# Couplings from truncation errors

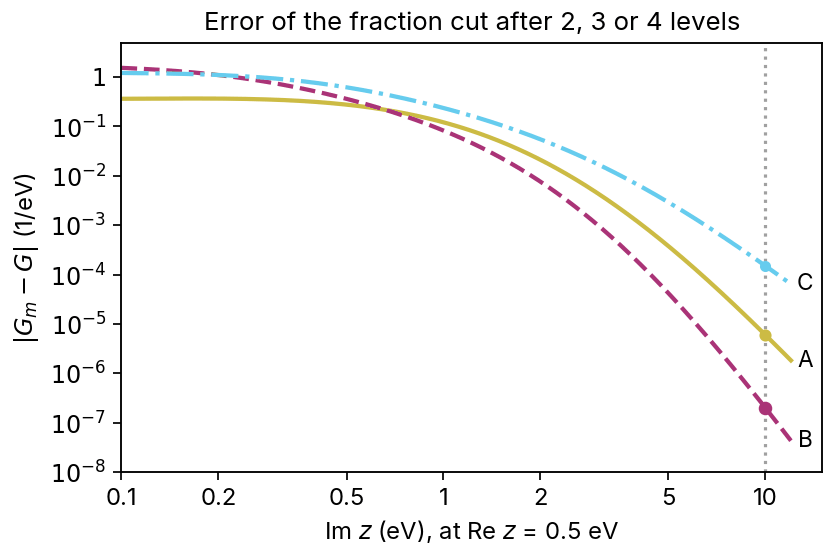

**Exercise**

An electron starts on the central site of a model 7×7 lattice. Its resolvent element $G(z)=\langle\phi|(z-H)^{-1}|\phi\rangle$, with $\phi$ the starting state, can be rewritten exactly as that of a chain of levels. Level $k$ is coupled to level $k+1$ by an energy $b_k$. Keeping only the first $m$ levels gives $G_m(z)$.

An electron must cross $m$ links and return before it can notice the cut. For large $|z|$ this gives

$$|G_m-G|\approx\frac{b_1^2b_2^2\cdots b_m^2}{|z|^{2m+1}} .$$

The curves belong to $m=2$, 3 and 4, but not necessarily in the order of their letters.

1. Assign a value of $m$ to each letter.
2. Estimate $b_3$ and $b_4$ from the marked points.
3. Repeat the estimate of $b_4$ at the left edge of the figure. Which of your two values do you trust, and why?

**Solution**

**1.** On logarithmic axes, a higher power of $1/|z|$ means a steeper fall. At the right end C is the shallowest curve, A is steeper and B is the steepest. So C has $m=2$, A has $m=3$ and B has $m=4$.

**2.** Dividing the errors of successive cuts removes all couplings but one:

$$\frac{|G_m-G|}{|G_{m-1}-G|}\approx\frac{b_m^2}{|z|^2}.$$

The points lie near $1.5\times10^{-4}$ (C), $6\times10^{-6}$ (A) and $2\times10^{-7}$ (B) per eV. The real part of $z$ counts too, so $|z|^2=0.5^2+10^2=100.25\ \text{eV}^2$. Then

$$b_3\approx\sqrt{100.25\times\frac{6\times10^{-6}}{1.5\times10^{-4}}}\ \text{eV}\approx2.0\ \text{eV},$$

$$b_4\approx\sqrt{100.25\times\frac{2\times10^{-7}}{6\times10^{-6}}}\ \text{eV}\approx1.8\ \text{eV}.$$

The chain's actual couplings are 2.09 and 1.89 eV. The estimates come close although the limiting law is not fully reached: from 5 to 10 eV, curve C falls by a factor of roughly 20, while $|z|^{-5}$ would give about 31. Part of this deviation is common to neighbouring curves and cancels in the ratio.

**3.** At $\operatorname{Im}z=0.1$ eV, B is near 1.5 and A near 0.36 per eV, with $|z|^2=0.26\ \text{eV}^2$:

$$b_4\approx\sqrt{0.26\times\frac{1.5}{0.36}}\ \text{eV}\approx1.0\ \text{eV}.$$

Trust the value from the right. The law is the first term of an expansion in $1/z$, which needs $|z|$ larger than the largest energy in the spectrum, here 4.6 eV in magnitude. At the left edge $|z|$ is only 0.5 eV. There the error depends on where individual poles lie, and the fourth level even makes it larger.